# Pseudo-Jahn–Teller instability and the shape of the double well

A configuration of high symmetry can be unstable against a polar distortion although its electronic ground state is nondegenerate. The distortion mixes the ground state with excited states of opposite parity, and this mixing lowers the energy quadratically in the displacement. The derivation below gives the resulting force constant, the instability criterion, the form of the double well and its dependence on electron occupation. Planar and pyramidal NH$_3$ serve as the molecular analogue of the nonpolar and polar phases of a ferroelectric.

## 1. Premises and conventions

The nuclei are clamped, and one real coordinate $Q$ describes the distortion. For NH$_3$, $Q$ is the signed height of N above the plane of the three H atoms. The H atoms form an equilateral triangle of fixed size, and N stays on its axis. The planar configuration is $Q=0$.

The electronic Hamiltonian includes the repulsion between the nuclei. Spin–orbit coupling is left out. Near $Q=0$,

$$H(Q)=H_0+QV+\tfrac12Q^2W+O(Q^3),\qquad V=\left.\frac{\partial H}{\partial Q}\right|_0,\quad W=\left.\frac{\partial^2H}{\partial Q^2}\right|_0 .$$

The states of $H_0$ are $|n\rangle$ with energies $E_n$. The ground state $|0\rangle$ is nondegenerate, so $E_n>E_0$ for $n\neq0$.

Let $R$ be the reflection in the molecular plane. It turns the configuration $Q$ into $-Q$, hence $RH(Q)R^{-1}=H(-Q)$. Comparing powers of $Q$ gives

$$RVR^{-1}=-V,\qquad RWR^{-1}=W .$$

Since $R$ commutes with $H_0$ and $R^2=1$, the states $|n\rangle$ can be chosen even or odd under $R$. Then $V$ connects states of opposite parity, and $W$ connects states of equal parity. In particular $\langle0|V|0\rangle=0$. In a crystal with an inversion centre, inversion takes the place of $R$ and $Q$ is the amplitude of a polar mode.

The force constant $K$ is defined by $E(Q)=E(0)+\tfrac12KQ^2+O(Q^4)$. Odd powers are absent because $H(Q)$ and $H(-Q)$ have the same spectrum.

## 2. The force constant from second-order perturbation theory

Write the ground state as $|0\rangle+Q|\psi_1\rangle+O(Q^2)$ with $\langle0|\psi_1\rangle=0$, and its energy as $E_0+Q^2\mathcal E_2+\dots$. The terms of first order in $Q$ in the Schrödinger equation are

$$(H_0-E_0)|\psi_1\rangle+V|0\rangle=0 .$$

Projection on $\langle n|$ with $n\neq0$ gives, with $F_{0n}=\langle0|V|n\rangle$,

$$\langle n|\psi_1\rangle=-\frac{F_{0n}^*}{E_n-E_0}.$$

The terms of second order, projected on $\langle0|$, give

$$\mathcal E_2=\tfrac12\langle0|W|0\rangle+\langle0|V|\psi_1\rangle
=\tfrac12\langle0|W|0\rangle-\sum_{n\neq0}\frac{|F_{0n}|^2}{E_n-E_0}.$$

Because $\mathcal E_2=K/2$,

$$\boxed{K=K_0-2\sum_{n\neq0}\frac{|F_{0n}|^2}{E_n-E_0}},\qquad K_0=\langle0|W|0\rangle .$$

Here $K_0$ is the force constant for an electronic state held fixed at $|0\rangle$. Every term of the sum is nonnegative, so the response of the electrons cannot raise the force constant. The symmetric configuration is locally unstable if $K<0$.

## 3. Two coupled states

To obtain the energy at finite $Q$, keep two states of opposite parity, separated by $2D$ with $D>0$. Measure energy from their midpoint at $Q=0$. Choose the phases so that $F=\langle0|V|1\rangle$ is real and positive. The model has three further premises:

- both states have the same diagonal element of $W$, namely $K_0>0$;
- terms of $H(Q)$ beyond second order are omitted;
- coupling to all other states is omitted, or its effect is already contained in $K_0$.

Parity removes the diagonal elements of $V$ and the off-diagonal element of $W$. Thus

$$H(Q)=\tfrac12K_0Q^2\begin{pmatrix}1&0\\0&1\end{pmatrix}+\begin{pmatrix}-D&FQ\\FQ&D\end{pmatrix}.$$

The second matrix has trace zero and determinant $-(D^2+F^2Q^2)$. Its eigenvalues are therefore $\pm\sqrt{D^2+F^2Q^2}$, and the lower energy surface is

$$E(Q)=\tfrac12K_0Q^2-\sqrt{D^2+F^2Q^2}.$$

Expansion of the square root gives

$$E(Q)=-D+\frac12\left(K_0-\frac{F^2}{D}\right)Q^2+\frac{F^4}{8D^3}Q^4+O(Q^6).$$

The quadratic coefficient agrees with Section 2, because the single energy denominator is $2D$ and $2F^2/(2D)=F^2/D$.

## 4. Criterion, minima and depth

Set $u=Q^2\ge0$. Then

$$\frac{dE}{du}=\frac{K_0}{2}-\frac{F^2}{2\sqrt{D^2+F^2u}} .$$

This derivative increases strictly with $u$ and tends to $K_0/2>0$ for large $u$. Its value at $u=0$ is $\tfrac12(K_0-F^2/D)$. Two cases follow.

If $D\ge F^2/K_0$, the derivative is positive for all $u>0$, and the lowest energy lies at $Q=0$. If

$$\boxed{D<\frac{F^2}{K_0}},$$

the derivative starts negative and passes through zero once. The energy then has one pair of minima $Q=\pm Q_0$. Local instability at $Q=0$ and a distorted lowest-energy configuration thus have the same condition in this model.

At the minima the vanishing derivative requires

$$\sqrt{D^2+F^2Q_0^2}=\frac{F^2}{K_0}.$$

Squaring and solving for $Q_0^2$ gives

$$\boxed{Q_0^2=\frac{F^2}{K_0^2}-\frac{D^2}{F^2}} .$$

The energy at the minima is

$$E(Q_0)=\frac{K_0}{2}\left(\frac{F^2}{K_0^2}-\frac{D^2}{F^2}\right)-\frac{F^2}{K_0}
=-\frac{F^2}{2K_0}-\frac{K_0D^2}{2F^2}.$$

With $E(0)=-D$, the depth $B=E(0)-E(Q_0)$, which is also the barrier at the symmetric configuration, is

$$\boxed{B=\frac{F^2}{2K_0}+\frac{K_0D^2}{2F^2}-D=\frac{K_0}{2F^2}\left(\frac{F^2}{K_0}-D\right)^2}.$$

The squared form shows that $B$ is positive throughout the unstable range and vanishes at the threshold.

## 5. The well in terms of one ratio

Define the dimensionless ratio $\lambda=K_0D/F^2$. The instability criterion is $\lambda<1$, and the results become

$$Q_0^2=\frac{F^2}{K_0^2}(1-\lambda^2),\qquad B=\frac{F^2}{2K_0}(1-\lambda)^2 .$$

The curvature of the energy surface is

$$E''(Q)=K_0-\frac{F^2}{s}+\frac{F^4Q^2}{s^3},\qquad s=\sqrt{D^2+F^2Q^2}.$$

At $Q=0$, where $s=D$, it equals $K_0(1-1/\lambda)$, which is negative for $\lambda<1$. At the minima $s=F^2/K_0$, so the first two terms cancel and

$$E''(Q_0)=\frac{K_0^3Q_0^2}{F^2}=K_0(1-\lambda^2).$$

The lower eigenvector of the two-state matrix is $(\cos\theta,-\sin\theta)$ with $\tan2\theta=FQ/D$ and $0\le2\theta<\pi/2$ for $Q\ge0$. Therefore $\cos2\theta=D/s$. At the minimum this becomes $\cos2\theta_0=\lambda$, and the weight of the upper state is

$$\sin^2\theta_0=\frac{1-\lambda}{2}.$$

The ratio $\lambda$ also controls the error of a quartic well. Truncate the expansion of Section 3 after $Q^4$. Setting its derivative to zero gives

$$Q_{(4)}^2=\frac{2D^3}{F^4}\left(\frac{F^2}{D}-K_0\right)=\frac{2D^2}{F^2}(1-\lambda),\qquad B_{(4)}=\frac D2(1-\lambda)^2 .$$

Division by the results of the full surface yields

$$\frac{Q_{(4)}^2}{Q_0^2}=\frac{2\lambda^2}{1+\lambda},\qquad \frac{B_{(4)}}{B}=\lambda .$$

Both ratios tend to 1 at the threshold. For $\lambda<1$ both are smaller than 1, since $2\lambda^2-\lambda-1=(2\lambda+1)(\lambda-1)<0$. The quartic truncation therefore places the minima too close to $Q=0$ and makes them too shallow.

## 6. Occupation and spin channels

Now let the electrons be independent. Their orbitals have energies $\varepsilon_i$ at $Q=0$, and the distortion couples them through the one-electron matrix elements $Qv_{ij}$. Diagonal elements $v_{ii}$ vanish by parity. Quadratic one-electron terms are included in $K_0$. Coupled orbitals are nondegenerate.

Within one spin channel, the second-order change of the summed energy of the occupied orbitals is

$$\Delta E=Q^2\sum_{i\,\mathrm{occ}}\ \sum_{j\ne i}\frac{|v_{ij}|^2}{\varepsilon_i-\varepsilon_j}.$$

If $i$ and $j$ are both occupied, the pair appears twice with opposite denominators and cancels. What remains couples occupied to empty orbitals:

$$\Delta E=-Q^2\sum_{i\,\mathrm{occ}}\ \sum_{a\,\mathrm{empty}}\frac{|v_{ia}|^2}{\varepsilon_a-\varepsilon_i}.$$

For a single pair of orbitals the cancellation extends to finite $Q$. Let the pair have energies $\mp d$ and coupling $fQ$, equal for both spins, with $d,f>0$. Its distorted levels are $\mp\sqrt{d^2+f^2Q^2}$. In its lowest state, a spin channel with one electron contributes $-\sqrt{d^2+f^2Q^2}$. A channel with two electrons fills both levels and contributes zero, as does an empty channel.

Let $m=0,1,2$ be the number of spin channels that hold one electron. With $K_0$, $d$ and $f$ taken as independent of occupation, and up to a constant,

$$E_m(Q)=\tfrac12K_0Q^2-m\sqrt{d^2+f^2Q^2}.$$

For $m\geq1$ this is the surface of Section 3 with

$$D=md,\qquad F=mf .$$

The results of Sections 4 and 5 for the energy surface apply after this replacement. Since $fQ/d=FQ/D$, the mixing angle $\theta$ of Section 5 is that of the occupied orbital in each channel with one electron. At the minima the upper orbital therefore has the weight $(1-\lambda)/2$ in this occupied orbital. The force constant and the criterion are

$$K_m=K_0-\frac{mf^2}{d},\qquad \boxed{d<\frac{mf^2}{K_0}} .$$

For $m=2$ the parameter $D$ equals $2d$, which is the full one-electron excitation energy and not half of it. The reason is that two independent electrons span four product states, including the double excitation. The sum of Section 2 gives the same force constant: each spin supplies one single excitation with coupling $f$ and denominator $2d$, so $K_2=K_0-2\cdot2f^2/(2d)=K_0-2f^2/d$.

This counting contains the $d^0$ rule of ferroelectric oxides in model form. Let the lower orbital be a filled combination of ligand $p$ orbitals and the upper one a metal $d$ orbital.

| Electrons in the upper orbital | $m$ | Force constant | Condition for instability |
|---|---|---|---|
| 0 | 2 | $K_0-2f^2/d$ | $d<2f^2/K_0$ |
| 1 | 1 | $K_0-f^2/d$ | $d<f^2/K_0$ |
| 2 | 0 | $K_0$ | none, since $K_0>0$ |

Each added electron removes the softening of its own spin channel. In the range $f^2/K_0\le d<2f^2/K_0$ the instability requires an empty upper orbital. For $d<f^2/K_0$ it survives the first added electron. An electron in a $d$ orbital outside the coupled pair leaves $m$ unchanged.

## 7. Illustration: inversion of a model NH$_3$ molecule

In planar NH$_3$ the N $2p$ orbital perpendicular to the plane is odd under $R$. A combination of the N $2s$ orbital and the three H $1s$ orbitals with equal H coefficients is even. Both are unchanged by the threefold rotation, as is the displacement $Q$. Symmetry therefore permits a coupling linear in $Q$ between them.

The model assumes that the odd orbital is the lower one and holds two electrons, and that the even orbital is empty. Hence $m=2$. The assumed parameters are

- half the orbital gap, $d=$ 4 eV;
- the coupling per spin channel, $f=$ 8 eV/Å;
- the force constant without mixing, $K_0=$ 25 eV/Å$^2$.

The numbers that follow are properties of this model.

**Criterion.** The softening $2f^2/d$ is 32.0 eV/Å$^2$ and exceeds $K_0$. The planar force constant is $K_2=$ −7.00 eV/Å$^2$, so the planar configuration is unstable.

**Minima.** The two-state parameters are $D=2d=$ 8.00 eV and $F=2f=$ 16.0 eV/Å, which give $\lambda=$ 0.781. The pyramidal minima lie at

$$Q=\pm Q_0,\qquad Q_0=\sqrt{\frac{F^2}{K_0^2}-\frac{D^2}{F^2}},$$

with $Q_0=$ 0.399 Å. The reflection $R$ exchanges the two minima and reverses the dipole component along the axis, so the minima carry opposite values of this component.

**Barrier.** The energy is -8.000 eV in the planar configuration and -8.245 eV at the minima. The inversion barrier is the difference, $B=$ 0.245 eV. The quartic truncation would give $\lambda B=$ 0.191 eV.

**Shape and mixing.** The curvature at the minima is $K_0(1-\lambda^2)=$ 9.74 eV/Å$^2$. The even orbital has a weight of 0.109 in each occupied orbital there.

The quartic well turns upward before the full surface reaches its minima at $\pm Q_0$, and it climbs much more steeply beyond them. Both curves show the energy relative to the planar configuration for $m=2$, with $d=$ 4 eV, $f=$ 8 eV/Å and $K_0=$ 25 eV/Å$^2$. Near $Q=0$ they coincide, since the truncation keeps the planar force constant $K_2$.

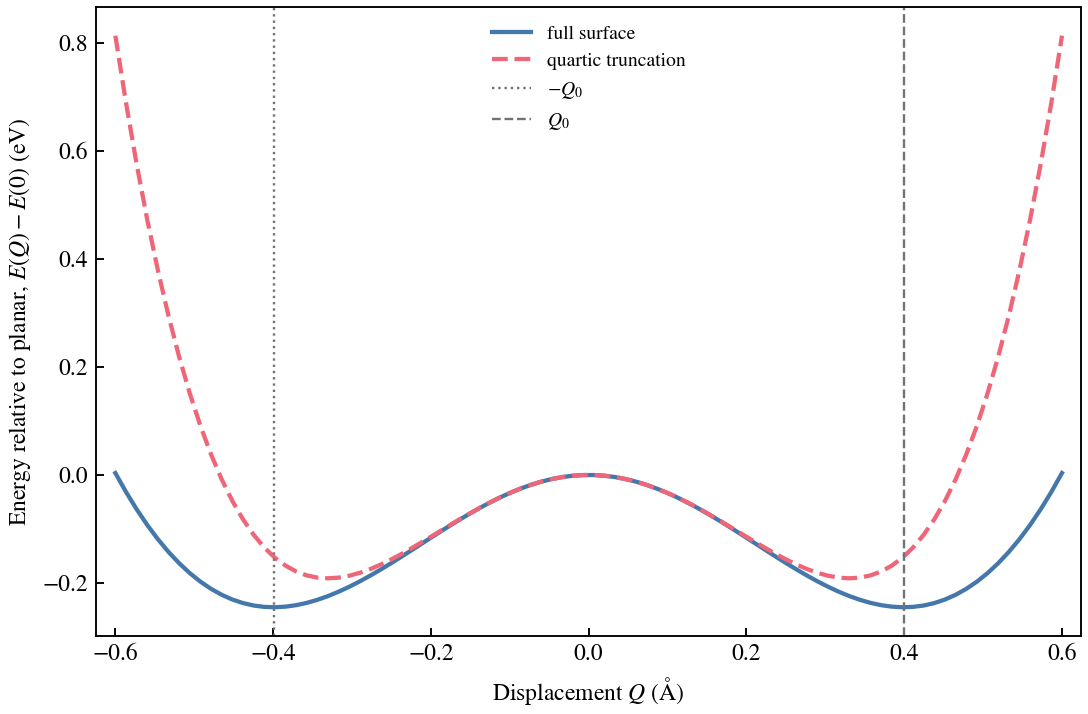

**Occupation.** One electron added to the even orbital, with $K_0$, $d$ and $f$ held fixed, reduces $m$ to 1. The force constant becomes $K_1=$ 9.00 eV/Å$^2$, which is positive. By the criterion of Section 6, the lowest energy of the model then lies at the planar configuration, and the double well has disappeared.